# Curtain pressure needed to cancel viscous drag by the substrate

## Statement

In spatial atomic layer deposition a substrate moves beneath a stationary head whose slots supply and remove the precursors and an inert purge gas. The flat face of the head between two neighbouring slots is called a *land*. Let a land have length $w$ in the direction of motion. Let a gap of height $h$, filled with gas of dynamic viscosity $\mu$, separate it from a substrate that moves at speed $U>0$. Let $\Delta p$ be the pressure at the end where the substrate leaves the gap minus the pressure at the end where it enters.

**Theorem.** Under premises P1–P5 below, the volume of gas that crosses any section of the gap per unit time and unit width, counted positive in the direction of motion, is

$$
q=\frac{Uh}{2}-\frac{h^{3}\,\Delta p}{12\mu w}. \tag{1}
$$

The first term is the drag (Couette) flow and the second is the pressure-driven (Poiseuille) flow. The net gas transfer vanishes if and only if $\Delta p$ equals the cancellation pressure

$$
\boxed{\;\Delta p_0=\frac{6\mu U w}{h^{2}}\;} \tag{2}
$$

with the higher pressure at the end where the substrate leaves the gap. For $\Delta p<\Delta p_0$ the net flow follows the substrate, and for $\Delta p>\Delta p_0$ it runs against the substrate.

**Corollary 1 (counterflow).** At $\Delta p=\Delta p_0$ the third of the gap next to the substrate flows forward and the other two thirds flow backward. Each stream carries $4Uh/27$ per unit width.

**Corollary 2 (curtain).** Let a purge slot lie between two equal lands that end in exhaust slots at a common pressure. No net flow enters the curtain from either exhaust when the purge slot exceeds that pressure by at least $\Delta p_0$. The smallest purge supply that achieves this is $Uh$ per unit width, independent of $\mu$ and $w$.

**Corollary 3 (contoured land, compressible gas).** In the thin-gap limit, for a gap $h(x)$ and an isothermal gas whose density depends on pressure, the cancellation pressure is $6\mu U\int_0^w h(x)^{-2}\,dx$.

**Corollary 4 (wall slip).** With a slip length $b$ at both walls of a uniform gap, the drag flow remains $Uh/2$ and the cancellation pressure is $\Delta p_0/(1+6b/h)$.

## Premises and conventions

The frame of reference is fixed to the head. The coordinate $x$ points along the motion of the substrate, and the land occupies $0\le x\le w$. The coordinate $y$ runs from the substrate at $y=0$ to the land at $y=h$. The gas has velocity components $u$ along $x$ and $v$ along $y$, pressure $p$ and mass density $\rho$. Thus $\Delta p=p(w)-p(0)$. The words *upstream* and *downstream* refer to the motion of the substrate, whichever way the gas flows, and *forward* means along $+x$.

- **P1, geometry.** The substrate and the land are rigid, flat, parallel and impermeable. No quantity varies across the width of the substrate, and no gas flows in that direction.
- **P2, gas.** The gas is a Newtonian continuum at uniform temperature, with constant $\mu$ and $\rho$. No body force acts on it, and no gas is produced or consumed in the gap.
- **P3, steady flow.** The velocity and the pressure do not depend on time.
- **P4, no slip.** The gas takes the velocity of each wall, so that $u=U$ at $y=0$ and $u=0$ at $y=h$.
- **P5, developed flow.** The velocity is independent of $x$ over the whole length of the land. Each slot has a uniform pressure, and the pressures at $x=0$ and $x=w$ are those of the adjoining slots.

These premises are the range of validity of the theorem and of Corollaries 1 and 2. Corollaries 3 and 4 replace some of them, as stated in their proofs.

## Proof of the theorem

### Step 1: reduction of the equations of motion

Under P1–P3 the flow obeys the continuity equation and the steady two-dimensional Navier–Stokes equations,

$$
\frac{\partial u}{\partial x}+\frac{\partial v}{\partial y}=0, \tag{3}
$$

$$
\rho\left(u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}\right)=-\frac{\partial p}{\partial x}+\mu\left(\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}\right), \tag{4}
$$

$$
\rho\left(u\frac{\partial v}{\partial x}+v\frac{\partial v}{\partial y}\right)=-\frac{\partial p}{\partial y}+\mu\left(\frac{\partial^2v}{\partial x^2}+\frac{\partial^2v}{\partial y^2}\right). \tag{5}
$$

By P5, $\partial u/\partial x=0$, so (3) gives $\partial v/\partial y=0$. The substrate is impermeable, so $v=0$ at $y=0$, and therefore $v=0$ throughout the gap. Every velocity term in (5) then vanishes, which leaves $\partial p/\partial y=0$: the pressure is a function of $x$ alone.

In (4) the first inertial term vanishes because $\partial u/\partial x=0$, and the second because $v=0$. The term $\partial^2u/\partial x^2$ vanishes by P5. What remains is

$$
\mu\frac{d^2u}{dy^2}=\frac{dp}{dx}. \tag{6}
$$

The left side does not depend on $x$ and the right side does not depend on $y$, so both equal one constant $G$. Integrating $dp/dx=G$ over the land gives $G=\Delta p/w$. The density has dropped out together with the inertial terms.

### Step 2: the velocity profile

Two integrations of (6) give

$$
u(y)=\frac{G}{2\mu}y^2+C_1y+C_2 .
$$

The condition $u(0)=U$ fixes $C_2=U$. The condition $u(h)=0$ then requires $C_1=-U/h-Gh/(2\mu)$. Collecting the terms in $U$ and in $G$,

$$
u(y)=U\left(1-\frac{y}{h}\right)-\frac{G}{2\mu}\,y\,(h-y). \tag{7}
$$

The two wall conditions have fixed both constants, so (7) is the unique profile that satisfies the premises. Its first part falls linearly from the substrate to the land. Its second part is a parabola that vanishes at both walls and points toward the lower pressure.

### Step 3: the flow per unit width

The volume flow per unit width is $q=\int_0^h u\,dy$. The two integrals needed are

$$
\int_0^h\left(1-\frac yh\right)dy=\frac h2,\qquad \int_0^h y\,(h-y)\,dy=\frac{h^3}{2}-\frac{h^3}{3}=\frac{h^3}{6}.
$$

Inserting them into the integral of (7) gives

$$
q=\frac{Uh}{2}-\frac{h^3G}{12\mu}. \tag{8}
$$

With $G=\Delta p/w$ this is (1). At $\Delta p=0$ the gas moves with mean velocity $U/2$, and the substrate carries the volume $Uh/2$ per unit width and time through the gap.

### Step 4: cancellation

Define the conductance of the land per unit width as

$$
K=\frac{h^3}{12\mu w},
$$

so that $q=Uh/2-K\Delta p$. Since $K>0$, the flow is a strictly decreasing linear function of $\Delta p$ and has a single zero. That zero lies at

$$
\Delta p_0=\frac{Uh}{2}\cdot\frac{1}{K}=\frac{Uh}{2}\cdot\frac{12\mu w}{h^3}=\frac{6\mu Uw}{h^2},
$$

which is (2). The flow is positive below this value and negative above it. The inverse square of the gap arises because the drag flow grows as $h$ while the conductance grows as $h^3$. This completes the proof. ∎

## The flow inside the gap: proof of Corollary 1

Introduce the reduced height $\eta=y/h$ and the pressure ratio $\Pi=\Delta p/\Delta p_0$. Then $G=6\mu U\Pi/h^2$ and $Gh^2/(2\mu)=3\Pi U$. Equations (7) and (8) become

$$
u=U(1-\eta)(1-3\Pi\eta),\qquad q=\frac{Uh}{2}\,(1-\Pi). \tag{9}
$$

For $\Pi\le 1/3$ neither factor of $u$ is negative inside the gap, so no gas moves backward. For $\Pi>1/3$ the second factor changes sign at $\eta=a$, where $a=1/(3\Pi)$. The gas below the height

$$
y_+=\frac{h}{3\Pi} \tag{10}
$$

moves forward, and the gas above it moves backward. The forward stream carries

$$
q_+=Uh\int_0^{a}(1-\eta)\left(1-\frac{\eta}{a}\right)d\eta=Uh\left(\frac a2-\frac{a^2}{6}\right)=Uh\,\frac{9\Pi-1}{54\,\Pi^2}. \tag{11}
$$

This is positive for every finite $\Pi>1/3$. A higher opposing pressure therefore thins the forward layer without removing it.

At $\Pi=1$ the profile is $u=U(1-\eta)(1-3\eta)$. Equation (10) gives $y_+=h/3$, and (11) gives $q_+=8Uh/54=4Uh/27$. The net flow is zero, so the backward stream carries the same amount. Its greatest speed is found from $du/d\eta=U(6\eta-4)=0$, which gives $u=-U/3$ at $\eta=2/3$. ∎

The point where the velocity changes sign moves from the land toward the substrate as $\Pi$ rises above $1/3$. The figure shows $u/U$ from (9) across the gap, with the substrate at $\eta=0$ and the land at $\eta=1$, for drag alone ($\Pi=0$), the onset of backflow ($\Pi=1/3$), cancellation ($\Pi=1$) and twice the cancellation pressure ($\Pi=2$). At cancellation the profile crosses zero at $\eta=1/3$ and encloses equal areas above and below the line $u=0$, while at $\Pi=2$ the forward layer has thinned to one sixth of the gap and the backward stream dominates.

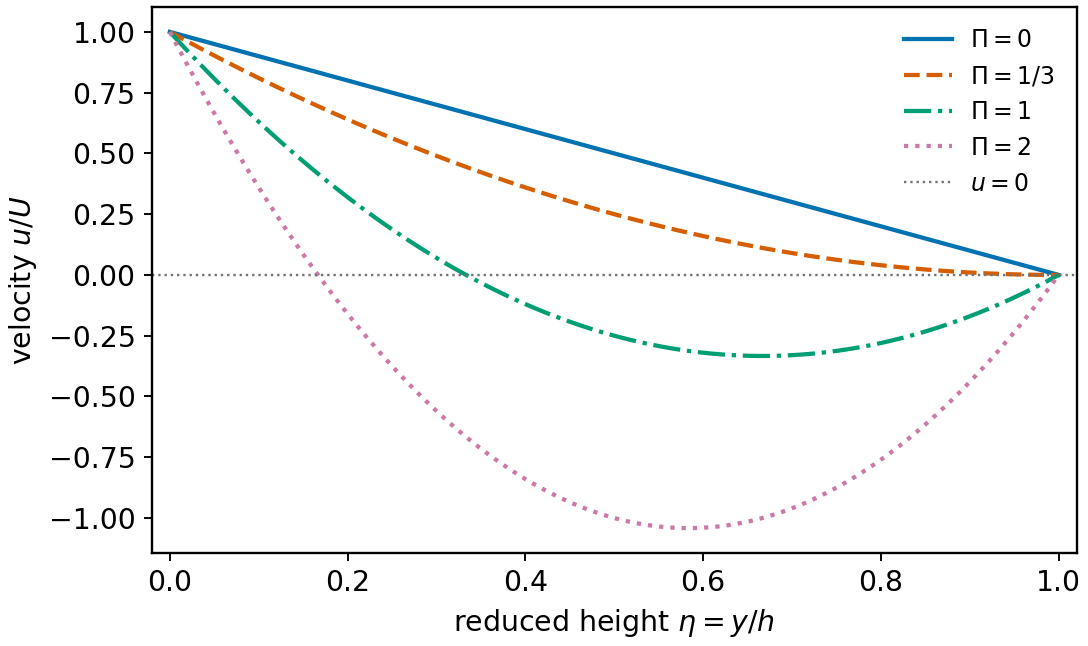

### Balance of forces

At cancellation the shear stress is

$$
\tau=\mu\frac{du}{dy}=\frac{\mu U}{h}\,(6\eta-4).
$$

Consider the gas under the land, per unit width. The substrate pulls it forward with the force $-\tau(0)\,w=4\mu Uw/h$. The land resists the backward stream and so also exerts a forward force, $\tau(h)\,w=2\mu Uw/h$. The pressures on the two ends exert the force $-h\,\Delta p_0$.

The momentum flows through the two ends are equal by P5, so the three forces must add to zero:

$$
h\,\Delta p_0=\frac{4\mu Uw}{h}+\frac{2\mu Uw}{h}.
$$

This agrees with (2). Two thirds of the cancellation pressure balance friction at the substrate, and one third balances friction at the land.

### Transport of a dilute precursor

Let a dilute precursor, which does not alter the flow, have number density $n(y)$ at some section. The flow carries $J=\int_0^h un\,dy$ molecules through that section per unit width and time. For uniform $n$ this is $nq$, which vanishes at cancellation. For a density $n=n_s(1-\eta)$, falling linearly from $n_s$ at the substrate to zero at the land, the same flow gives

$$
J=Uh\,n_s\int_0^1(1-\eta)^2(1-3\eta)\,d\eta=Uh\,n_s\left(\frac13-\frac14\right)=\frac{Uh\,n_s}{12}.
$$

Equation (2) thus cancels the transfer of the gas as a whole. It does not imply zero transfer of a component that is distributed unevenly across the gap.

## The curtain: proof of Corollary 2

Each point on the substrate passes in turn an upstream exhaust at pressure $p_1$, a first land, a purge slot at pressure $p_c$, a second land and a downstream exhaust at pressure $p_2$. The two precursor zones lie beyond the exhausts. Both lands have the same $h$ and $w$, and each satisfies P1–P5.

Across the first land $\Delta p=p_c-p_1$, and across the second $\Delta p=p_2-p_c$. By (1) the flows under them are

$$
q_1=\frac{Uh}{2}-K(p_c-p_1),\qquad q_2=\frac{Uh}{2}+K(p_c-p_2). \tag{12}
$$

The purge slot receives $q_1$ from the first land and the supply $s$ from the head, and it delivers $q_2$ to the second land. At constant density these volumes balance, so

$$
s=q_2-q_1=K\,(2p_c-p_1-p_2). \tag{13}
$$

The drag terms cancel in this difference: the supply that a given set of pressures requires does not depend on the speed of the substrate.

No net flow enters the curtain from the upstream exhaust when $q_1\le0$, and none enters from the downstream exhaust when $q_2\ge0$. Because $K\Delta p_0=Uh/2$, these two conditions read

$$
p_c-p_1\ge\Delta p_0,\qquad p_c-p_2\ge-\Delta p_0. \tag{14}
$$

For equal exhaust pressures $p_1=p_2=p_e$, the first condition implies the second. With $\Pi=(p_c-p_e)/\Delta p_0$, the pressure ratio of the first land, (12) and (13) reduce to

$$
q_1=\frac{Uh}{2}(1-\Pi),\qquad q_2=\frac{Uh}{2}(1+\Pi),\qquad s=Uh\,\Pi. \tag{15}
$$

The threshold is $\Pi=1$, where $q_1=0$ and $s=q_2=Uh$. At threshold the net outflow of purge gas passes entirely under the second land, half of it driven by drag and half by pressure. ∎

### Unequal exhaust pressures

Suppose that $p_2-p_1\le2\Delta p_0$. The first condition in (14) then still implies the second, and the threshold is $p_c=p_1+\Delta p_0$. Substitution in (13) gives the threshold supply

$$
s_0=K\,(2\Delta p_0+p_1-p_2)=Uh\left(1+\frac{p_1-p_2}{2\Delta p_0}\right). \tag{16}
$$

An upstream exhaust that lies $2\Delta p_0$ above the downstream one doubles the supply needed.

### Tolerance on the gap

Let the exhaust pressures be equal again. Let the gap be uniform, with a height anywhere between $h(1-\delta)$ and $h(1+\delta)$, where $0<\delta<1$.

If the overpressure $p_c-p_e$ is held fixed, $\Pi$ is proportional to the square of the gap, and the narrowest gap sets the requirement. If the supply is held fixed, (15) makes $\Pi$ inversely proportional to the gap, and the widest gap sets the requirement. The conditions that keep $\Pi\ge1$ over the whole interval are, respectively,

$$
p_c-p_e\ge\frac{\Delta p_0}{(1-\delta)^2},\qquad s\ge Uh\,(1+\delta), \tag{17}
$$

where $\Delta p_0$ is evaluated at the nominal gap $h$.

## Contoured land and compressible gas: proof of Corollary 3

Let the stationary land lie at a height $h(x)>0$ above the flat substrate. Let the density be a positive function $\rho(p)$ at the fixed temperature, with $\mu$ constant and the bulk viscosity zero. The premise of developed flow is replaced by the thin-gap limit

$$
\varepsilon=\frac{h_*}{w}\to0,\qquad \varepsilon\,\mathrm{Re}\to0,\qquad \mathrm{Re}=\frac{\rho_*Uh_*}{\mu},
$$

where $h_*$ and $\rho_*$ are a reference gap and a reference density. In this limit $x$ is measured in units of $w$, $y$ in units of $h_*$, $u$ in units of $U$, $v$ in units of $\varepsilon U$, and pressure differences in units of $\mu Uw/h_*^2$. The scaled fields and their derivatives are taken to remain bounded. The other premises are kept.

In the momentum equation along $x$, the pressure gradient and the term $\mu\,\partial^2u/\partial y^2$ both have the scale $\mu U/h_*^2$. The inertial terms have the scale $\rho_*U^2/w$, which is $\varepsilon\,\mathrm{Re}$ times this. The remaining viscous terms, including those due to compression, have the scale $\mu U/w^2$, which is $\varepsilon^2$ times it.

In the momentum equation along $y$, the pressure gradient has the scale $\mu Uw/h_*^3$. The largest viscous terms have the scale $\mu U/(h_*w)$, and the inertial terms have the scale $\rho_*U^2h_*/w^2$. Their ratios to the pressure term are $\varepsilon^2$ and $\varepsilon^3\,\mathrm{Re}$.

All four ratios vanish in the limit. The pressure is then independent of $y$, and (6) holds at each $x$ with the local gradient. Steps 2 and 3 involve integration over $y$ alone, so (8) holds with the local values of $h$ and $dp/dx$. The density is uniform over each section because the pressure is, and the mass flow per unit width is

$$
\dot m=\rho(p)\left[\frac{Uh(x)}{2}-\frac{h(x)^3}{12\mu}\frac{dp}{dx}\right]. \tag{18}
$$

In steady flow between impermeable walls, $\dot m$ has the same value at every section. Zero net transfer means $\dot m=0$. Since $\rho>0$, the bracket must then vanish at every $x$, so that $dp/dx=6\mu U/h(x)^2$. Integration over the land gives

$$
\Delta p_0^{\mathrm{contour}}=6\mu U\int_0^w\frac{dx}{h(x)^2}. \tag{19}
$$

The function $\rho(p)$ does not appear in the result. For a uniform gap (19) reduces to (2), which therefore holds for a compressible isothermal gas in the thin-gap limit. ∎

For a linear taper $h(x)=h_1+(h_2-h_1)x/w$ with $h_1\ne h_2$, the substitution $dx=w\,dh/(h_2-h_1)$ gives

$$
\Delta p_0^{\mathrm{taper}}=\frac{6\mu Uw}{h_2-h_1}\left(\frac1{h_1}-\frac1{h_2}\right)=\frac{6\mu Uw}{h_1h_2}. \tag{20}
$$

This is symmetric in $h_1$ and $h_2$, so a converging and a diverging land with the same end gaps need the same pressure. For end gaps $h(1+\delta)$ and $h(1-\delta)$ it equals $\Delta p_0/(1-\delta^2)$.

## Wall slip: proof of Corollary 4

Return to P1–P3 and P5. Replace P4 by the Navier slip conditions, with the same constant slip length $b\ge0$ at both walls:

$$
u(0)-U=b\,u'(0),\qquad u(h)=-b\,u'(h).
$$

The prime denotes $d/dy$. The signs differ because the normal pointing into the gas is $+y$ at the substrate and $-y$ at the land.

Step 1 did not use P4, so the general solution of Step 2 still applies. The first condition gives $C_2=U+bC_1$. The second then gives $C_1(h+2b)=-U-Gh(h+2b)/(2\mu)$. Hence

$$
u(y)=U\,\frac{h+b-y}{h+2b}-\frac{G}{2\mu}\bigl[y(h-y)+bh\bigr]. \tag{21}
$$

The first term integrates over the gap to $U(h^2/2+bh)/(h+2b)=Uh/2$, so the drag flow is unchanged. The square bracket integrates to $h^3/6+bh^2$. Therefore

$$
q=\frac{Uh}{2}-\frac{h^3\,\Delta p}{12\mu w}\left(1+\frac{6b}{h}\right),\qquad \Delta p_0^{\mathrm{slip}}=\frac{\Delta p_0}{1+6b/h}, \tag{22}
$$

where the second equation follows from setting $q=0$ in the first. ∎

## Numerical illustration

A steel foil that is to receive a gate oxide moves at 10 m/min, that is $U$ = 0.167 m/s, beneath a head with a gap $h$ = 0.2 mm. The foil is modelled as a rigid, flat, impermeable wall. The curtain has two equal lands of assumed length $w$ = 10 mm and assumed width $B$ = 0.5 m. Both exhausts are at $p_e$ = 101325 Pa, and the temperature is $T$ = 350 K.

The purge gas is a model ideal gas of molecular mass $m$ = 28 amu, with an assumed viscosity $\mu$ = 2 × 10⁻⁵ Pa s. All results below belong to this model. Volume flows refer to the temperature and pressure in the gap.

**Cancellation pressure.** With no pressure difference, the foil drags $UhB/2$ = 8.33 cm³/s of gas under each land. By (2), the curtain pressure that cancels this flow under the first land is

$\Delta p_0=6\mu Uw/h^2$ = **5 Pa**

above the exhaust pressure. By (15), it is maintained by a purge supply $UhB$ = 16.7 cm³/s.

**Dimensionless groups.** With $k_B$ the Boltzmann constant, the density is $\rho=mp_e/(k_BT)$ = 0.975 kg/m³. Taking $h_*=h$ and $\rho_*=\rho$ gives $\varepsilon$ = 0.0200, $\mathrm{Re}$ = 1.62 and $\varepsilon\,\mathrm{Re}$ = 0.0325. The ratio $\Delta p_0/p_e$, which for the isothermal ideal gas is also the relative rise in density along the first land, is 4.93 × 10⁻⁵.

**Flows.** The table follows from (10), (11) and (15). A negative $q_1$ is a net flow from the purge slot toward the upstream exhaust. The last two columns give the thickness and the flow of the forward layer under the first land.

| $\Pi$ | $p_c-p_e$ (Pa) | $q_1B$ (cm³/s) | $q_2B$ (cm³/s) | $sB$ (cm³/s) | $y_+$ (mm) | $q_+B$ (cm³/s) |
|---|---|---|---|---|---|---|
| 0.5 | 2.50 | 4.17 | 12.5 | 8.33 | 0.133 | 4.32 |
| 1 | 5 | 0 | 16.7 | 16.7 | 0.0667 | 2.47 |
| 2 | 10 | −8.33 | 25 | 33.3 | 0.0333 | 1.31 |
| 4 | 20 | −25 | 41.7 | 66.7 | 0.0167 | 0.675 |

**Departures from the nominal curtain.** For an assumed gap tolerance $\delta$ = 0.1, (17) requires an overpressure of 6.17 Pa when the pressure is held fixed, or a supply of 18.3 cm³/s when the supply is held fixed. A land that tapers linearly between the same two extreme gaps needs 5.05 Pa by (20). If the upstream exhaust lies an assumed 2 Pa above the downstream one, (16) raises the threshold supply at the nominal gap to 20 cm³/s. With an assumed slip length $b$ = 100 nm, (22) lowers the cancellation pressure from 5.000 Pa to 4.985 Pa.